The map shows one electron bound to a bare nucleus, in a superposition of 3s and 3p ($m=0$) built from exact nonrelativistic Coulomb wave functions with the nucleus fixed and pointlike. Its momentum wave function $\varphi$ vanishes on the two solid lines. Three straight chords through the origin join these lines, and one law fixes where each chord must end.

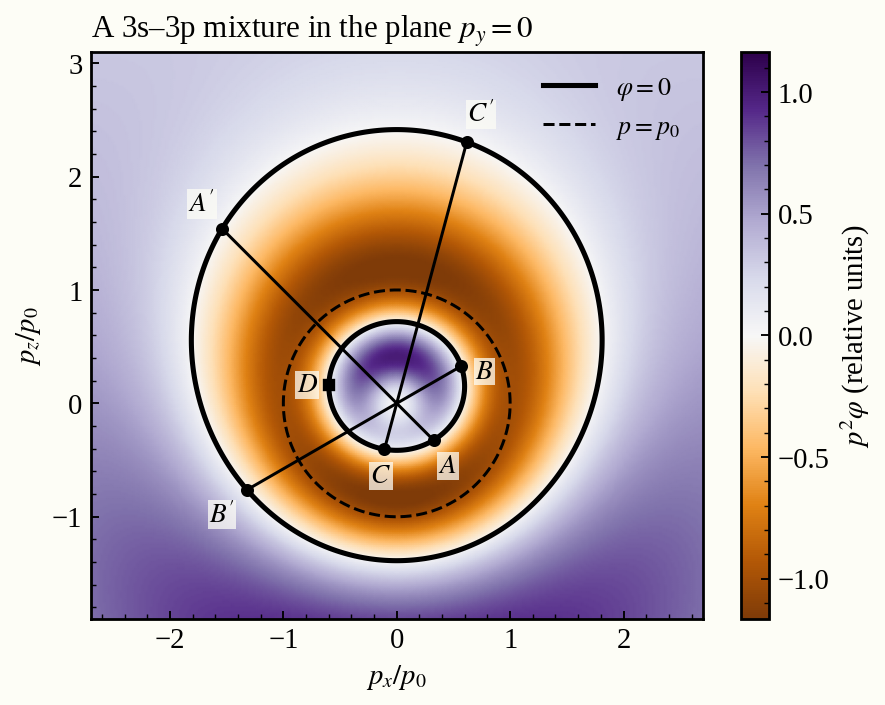

**Derivation.** The momentum scale $p_0$ is set by the binding energy, $E=-p_0^2/2m_e$. Write $\mathbf k=\mathbf p/p_0$ and $k=|\mathbf k|$. Fock's map places each momentum on the unit sphere in four dimensions:

$$\boldsymbol\xi=\frac{2\mathbf k}{1+k^2},\qquad \xi_4=\frac{1-k^2}{1+k^2}.$$

On this sphere the Coulomb interaction depends only on the distance between two points, so the bound-state equation has full four-dimensional rotational symmetry. Its solutions in shell $n$ are

$$(1+k^2)^2\,\varphi(\mathbf k)=\Psi(\boldsymbol\xi,\xi_4),$$

with $\Psi$ a homogeneous polynomial of degree $n-1$.

Now replace $\mathbf k$ by

$$\mathbf k'=-\frac{\mathbf k}{k^2}.$$

Substitution shows that all four coordinates change sign: the new point is the antipode of the old one. A homogeneous polynomial of degree $n-1$ then acquires only the factor $(-1)^{n-1}$. Since $1+k'^2=(1+k^2)/k^2$, this gives $\varphi(\mathbf k')=(-1)^{n-1}k^4\varphi(\mathbf k)$. Multiplying by $k'^2=1/k^2$,

$$\boxed{\,k'^2\varphi(\mathbf k')=(-1)^{n-1}\,k^2\varphi(\mathbf k)\,}$$

The law holds for any mixture within one shell. Mixing shells breaks the argument, because each has its own $p_0$.

**Test on the zeros.** A zero at $\mathbf k$ requires another in the opposite direction, at the reciprocal distance. Follow the vertical line $p_x=0$. Above the origin, the inner solid line crosses it at about $0.72$; below, the outer one crosses at about $-1.39$. The distances multiply to $0.72\times1.39\approx1.00$. The remaining two crossings form the second pair, and their product can be checked in the same way.

The minus sign in $\mathbf k'$ matters here. Pairing the two crossings above the origin gives a product near $1.7$; the two below give about $0.6$. In a pure 3s or 3p state, $|\varphi|$ is the same at $\mathbf k$ and $-\mathbf k$, so reciprocal zeros also occur along the same direction. The mixture removes that extra symmetry and leaves the law of the whole shell. This is why the chords run through the origin, and why the inner line, shifted upwards and small, determines every point of the outer one.

**Test on the colours.** The map shows $p^2\varphi$, precisely the combination in the boxed law. For $n=3$ the sign is positive, so partners must have the same colour, not merely share a zero. On the vertical axis, the darkest brown below the origin lies near $-0.84$. Its partner should be at $1/0.84\approx1.19$ above the origin, and the upper part of the brown ring is indeed darkest around there.

**Use it on a new case.** The square $D$ has no chord. Read its two coordinates, divide both by the sum of their squares, and reverse both signs. The result should fall on the outer solid line, at the lower right.

The law also reaches beyond the frame. Find the height of the darkest purple inside the inner line, take its reciprocal, and go that far down from the origin. You arrive about half a unit below the bottom edge, where $p^2\varphi$ must have another maximum of the same height. The purple deepening towards that edge is its near flank.

For a mixture in the $n=4$ shell, with $p_0$ taken for that shell, zeros would pair by the same construction, but every purple point would have a brown partner of equal strength.